A Hartree–Fock calculation gives carbon shieldings, and there is more than one way to turn them into chemical shifts. You can subtract each from methane's shielding, add a fitted constant to those shifts, or convert the shieldings with a fitted straight line. The figure tests the three on seven molecules. The target is MP2 in the same modest basis (6-311G**), a better calculation but not experiment. Each stem is a signed error, and positive means the shift comes out too large.

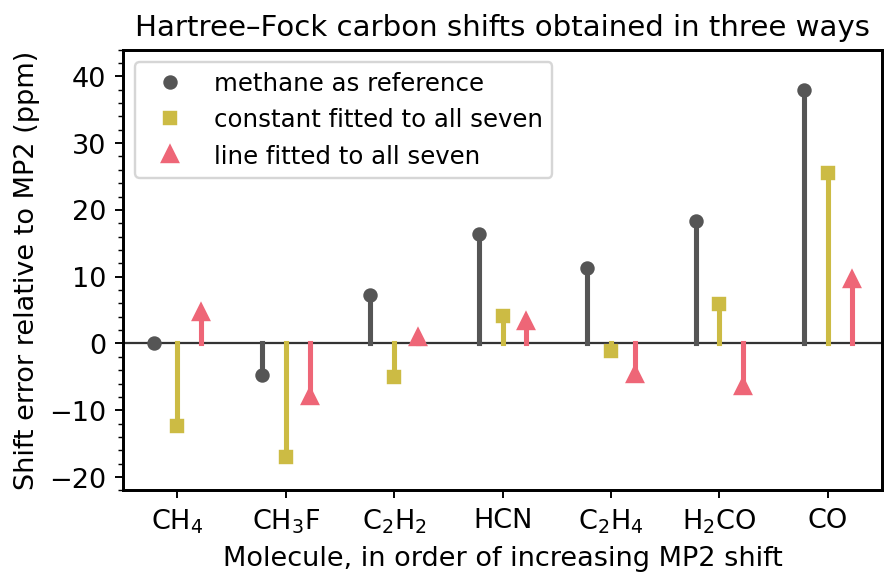

**1. Find the shortest stem in each group.** Every option wins somewhere. Grey wins for CH₄, where its zero is true by definition, and for CH₃F, where it is a real result. Yellow wins for C₂H₄ and, narrowly, for H₂CO. Salmon wins for the remaining three, most clearly for CO.

**2. Ask how one colour turns into another.** Measure the drop from the grey circle to the yellow square in methane, then in CO. It is the same drop, and it is the same in every group: the constant moves the whole pattern rigidly. The grey markers span about 43 ppm, from −5 for CH₃F to 38 for CO, so the yellow ones must too. Whatever constant you choose, some molecule keeps an error of at least half that span, about 21 ppm.

Now go from grey to salmon. In methane the marker rises by about 5 ppm; in CO it falls by about 28 ppm. The line makes a correction that changes with the shift, so it can compress the pattern. All its errors stay within 10 ppm.

**3. Read pairs if you need differences.** Suppose you want the separation between the C₂H₄ and H₂CO signals. Its error is the difference of the two signed errors:

- constant: $6-(-1)=7$ ppm
- line: $-6.5-(-4.5)=-2$ ppm

The constant gives each shift better, yet the line gives their separation better. The markers show why: the yellow squares lie on opposite sides of zero, the salmon triangles on the same side, at similar depth. For any separation, compare the heights of the two markers. Grey gives the same 7 ppm as yellow, since a rigid move leaves every separation unchanged.

**4. Check what each option was allowed to know.** Grey uses no MP2 shifts to make its predictions. Yellow and salmon were fitted to the very molecules shown, which flatters them. When each molecule is left out of the fit and then predicted, the root-mean-square error is 15.1 ppm for the constant and 9.4 ppm for the line.

**Choosing.** With no trusted shifts to fit, use methane, and expect its success with CH₃F not to carry over to CO. With trusted shifts across the range, the line is the better general choice for a set like this one. The constant is better for the shifts of C₂H₄ and H₂CO, even when each is left out of the fit. A similar shift is no reason to extend that choice to another molecule: CO sits right beside H₂CO, and its yellow stem is the longest of all.